# Vias as axial filaments: the assumption and its first correction

## Setup and conventions

- Two parallel vertical vias, length $L$, radius $a$, axis-to-axis pitch $p>2a$. Power via carries $+I$, ground via $-I$.
- Permeability $\mu_0$ everywhere; quasi-static fields; $I$ the same at every height.
- Current flows on the lateral surface of each via, uniformly around the circumference. No current inside the metal, hence "external" inductance.
- Partial inductances are defined by the Neumann double integral. For two vertical filaments at horizontal separation $s$:

$$M(s)=\frac{\mu_0}{4\pi}\int_0^L\!\!\int_0^L\frac{dz\,dz'}{\sqrt{s^2+(z-z')^2}} .$$

- Horizontal connecting currents have zero mutual term with the vias, because $d\mathbf l\cdot d\mathbf l'=0$. Their own inductance is a separate addend and is not counted here.

## The filament result

Substitute $w=|z-z'|$. Each $w$ occurs with weight $2(L-w)$:

$$\int_0^L\!\!\int_0^L\frac{dz\,dz'}{\sqrt{s^2+(z-z')^2}}=2\int_0^L\frac{L-w}{\sqrt{s^2+w^2}}\,dw=2F(s),$$

$$F(s)=L\,\operatorname{asinh}\frac Ls-\sqrt{L^2+s^2}+s .$$

So $M(s)=(\mu_0/2\pi)F(s)$. Opposite currents give

$$L_{\rm loop}=L_{11}+L_{22}-2L_{12}.$$

Take $L_{11}=L_{22}=M(a)$ and $L_{12}=M(p)$:

$$\boxed{L_{\rm fil}=\frac{\mu_0}{\pi}\,[F(a)-F(p)]}$$

For $L\gg p$ this tends to $(\mu_0/\pi)[L\ln(p/a)-(p-a)]$.

## Where the assumption enters

It enters in the line "take $L_{11}=M(a)$, $L_{12}=M(p)$".

- **Self term.** The source current is put on the axis and the vector potential is read on the surface. Every source-to-field separation is then $a$.
- **Mutual term.** Both currents are put on their axes. Every separation is then $p$.

The stated current does not sit on the axis. It sits on a ring of radius $a$, and the separations are spread. Averaging the Neumann integral over the source angle and the field angle gives

$$L_{\rm tube}=\frac{\mu_0}{\pi}\,\big[\langle F\rangle_{\rm self}-\langle F\rangle_{\rm mut}\big].$$

The assumption is therefore

$$\langle F\rangle_{\rm self}=F(a),\qquad \langle F\rangle_{\rm mut}=F(p).$$

All other premises of the setup are kept below.

## Why the ends matter

Let $r=\sqrt{s^2+(z-z')^2}$, and let $\nabla_\perp^2$ be the Laplacian in the horizontal plane. For $s>0$ the function $1/r$ is harmonic in three dimensions, so

$$\nabla_\perp^2\frac1r=-\frac{\partial^2}{\partial z^2}\frac1r=\frac{\partial^2}{\partial z\,\partial z'}\frac1r .$$

The double integral of the last form leaves the four end-to-end pairs. Two pairs join ends at the same height (distance $s$), two join opposite ends (distance $\sqrt{L^2+s^2}$). With the factor $1/2$ in $F$:

$$\nabla_\perp^2F=\frac1s-\frac1{\sqrt{L^2+s^2}} .$$

- If the right side were zero, $F$ would be a two-dimensional harmonic function for $s>0$, as $\ln s$ is, and a ring could be replaced by its axis.
- The right side comes from the ends alone. The error of the filament assumption is an end effect.

## Correction to the self term

**Separations.** Two points on one ring whose angles differ by $2t$ are a chord $s=2a\sin t$ apart. By symmetry the average is

$$\langle g\rangle_{\rm self}=\frac2\pi\int_0^{\pi/2}g(2a\sin t)\,dt .$$

**Expansion of $F$ for $s<L$:**

$$F(s)=L\ln\frac{2L}{s}-L+s-\frac{s^2}{4L}+O\!\left(\frac{s^4}{L^3}\right).$$

**Averages needed.**

1. Logarithm. Let $J=\int_0^{\pi/2}\ln(2\sin t)\,dt$. The substitution $t\to\pi/2-t$ gives $J=\int_0^{\pi/2}\ln(2\cos t)\,dt$. The sum is
$$2J=\int_0^{\pi/2}\ln(2\sin 2t)\,dt=J,$$
so $J=0$ and $\langle\ln s\rangle=\ln a$.
2. Linear term: $\langle s\rangle=\dfrac2\pi\,2a\displaystyle\int_0^{\pi/2}\sin t\,dt=\dfrac{4a}{\pi}$.
3. Square: $\langle s^2\rangle=4a^2\cdot\frac12=2a^2$.

**Result, for $2a<L$:**

$$\langle F\rangle_{\rm self}-F(a)=\left(\frac4\pi-1\right)a-\frac{a^2}{4L}+O\!\left(\frac{a^4}{L^3}\right).$$

The logarithm drops out. The linear term does not: the mean chord is $4a/\pi$, not $a$.

The full ring average starts along the linear term, then falls increasingly below it as $a/L$ grows, while the quadratic term slightly overcorrects. The curves show the shift $\langle F\rangle_{\rm self}-F(a)$ divided by $L$, which depends only on $a/L$, over the range $2a\le L$.

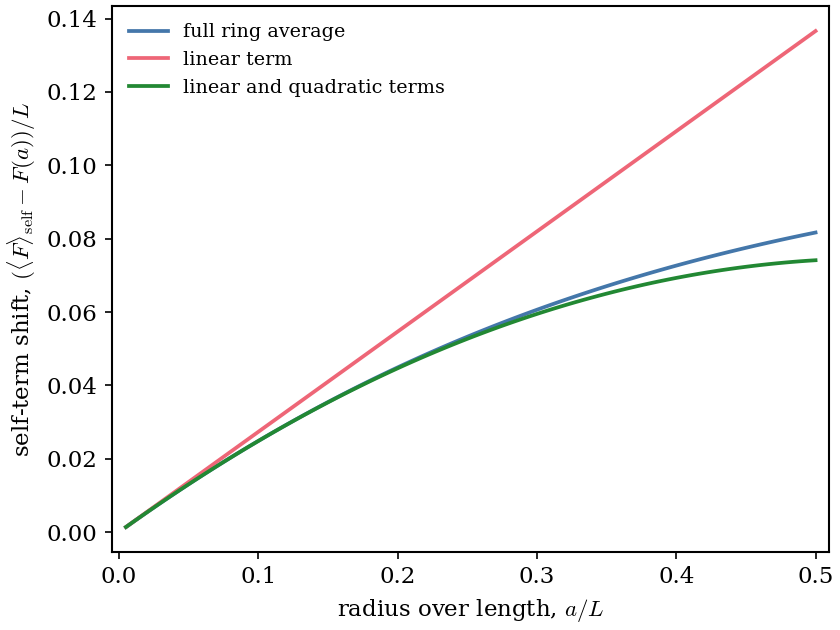

## Correction to the mutual term

Let the ring points sit at $a\mathbf u$ and $a\mathbf u'$ from their own axes. The separation vector is $\mathbf p+\mathbf d$ with $\mathbf d=a(\mathbf u'-\mathbf u)$.

- $\langle\mathbf d\rangle=0$, and odd moments vanish under $\mathbf d\to-\mathbf d$.
- $\langle d_id_j\rangle=a^2\delta_{ij}$: each ring supplies $a^2/2$.

Taylor expansion about $\mathbf p$ gives

$$\langle F\rangle_{\rm mut}-F(p)=\frac{a^2}{2}\nabla_\perp^2F(p)+O(a^4)=\frac{a^2}{2}\left(\frac1p-\frac1{\sqrt{L^2+p^2}}\right)+O(a^4).$$

There is no term linear in $a$.

## First correction to the loop

At fixed $L$ and $p$, the linear term comes from the self part:

$$\boxed{L_{\rm tube}=L_{\rm fil}+\delta_1+O(a^2),\qquad \delta_1=\frac{\mu_0}{\pi}\left(\frac4\pi-1\right)a}$$

- $\delta_1>0$: the filament formula is too low at this order.
- $\delta_1$ contains neither $L$ nor $p$. It does not grow with via length, as an end effect should not.

The next term collects both parts:

$$\delta_2=-\frac{\mu_0a^2}{\pi}\left[\frac1{4L}+\frac1{2p}-\frac1{2\sqrt{L^2+p^2}}\right].$$

The bracket is positive because $\sqrt{L^2+p^2}>p$, so $\delta_2<0$.

**Consequence for the long-via form.** With $L\gg p$ and terms kept to first order in $a$ outside the logarithm,

$$L_{\rm tube}\to\frac{\mu_0}{\pi}\left[L\ln\frac pa-p+\frac{4a}{\pi}\right].$$

The filament version has $+a$ in the last place. The correction is thus of the same order as a term that the filament limit displays. For surface current, the coefficient of that term is $4/\pi$, not 1.

## Size in the setting

Power and ground vias: $L=$ 50 µm, $p=$ 150 µm. The radius is an assumed model parameter, $a=$ 2.5 µm.

Here $p>L$, so the premise $L\gg p$ is not met and the full $F$ must be used. The long-via filament form would return 22.9 pH, less than half of the full filament value below.

| Quantity | Value (pH) |
|---|---|
| $L_{\rm fil}$, full filament formula | 51.46 |
| $\delta_1$, first correction | 0.273 |
| $\delta_2$, next correction | −0.0129 |
| $L_{\rm tube}-L_{\rm fil}$, ring averages integrated numerically | 0.260 |

- $\delta_1/L_{\rm fil}=$ 0.531 %.
- $\delta_1+\delta_2$ reproduces the numerically integrated difference to within 0.0002 of its value.

**Dependence on radius.** Same $L$ and $p$; the other two radii are also assumed.

| $a$ (µm) | $L_{\rm fil}$ (pH) | $\delta_1$ (pH) | $\delta_1/L_{\rm fil}$ (%) |
|---|---|---|---|
| 1 | 69.2 | 0.109 | 0.158 |
| 2.5 | 51.5 | 0.273 | 0.531 |
| 5 | 38.6 | 0.546 | 1.42 |

The ratio rises with $a$ for two reasons:

- $\delta_1$ is proportional to $a$.
- $L_{\rm fil}$ falls with $a$, since $F'(s)=1-\sqrt{L^2+s^2}/s<0$.

**Radius for a chosen error.** Require $\delta_1=\eta L_{\rm fil}$ with $\eta=$ 0.01:

$$\left(\frac4\pi-1\right)a=\eta\,[F(a)-F(p)] .$$

For this $L$ and $p$ the root is $a=$ 3.93 µm. Below it, the first correction is a smaller fraction of $L_{\rm fil}$ than $\eta$.

## The correction as an equivalent radius

The self term can keep its filament form if $a$ is replaced by a radius $a_e$ with $F(a_e)=\langle F\rangle_{\rm self}$.

For $a\ll L$, $F'(a)\approx-L/a$. Then

$$-\frac La\,(a_e-a)\approx\left(\frac4\pi-1\right)a
\quad\Rightarrow\quad
a_e\approx a\left[1-\left(\frac4\pi-1\right)\frac aL\right].$$

- In the setting this gives $a_e=$ 2.466 µm; the numerical root of $F(a_e)=\langle F\rangle_{\rm self}$ is 2.466 µm.
- As $L\to\infty$ at fixed $a$, $a_e\to a$, while $\delta_1$, which does not contain $L$, keeps its value.

## Summary

- **Assumption:** the surface current of each via may be moved to its axis.
- **Entry point:** one separation, $a$ or $p$, replaces a distribution of separations in the Neumann integral.
- **First correction:** $+(\mu_0/\pi)(4/\pi-1)a$, from the via ends, in the self terms.
- **Setting:** 0.273 pH on 51.5 pH, for the assumed radius of 2.5 µm.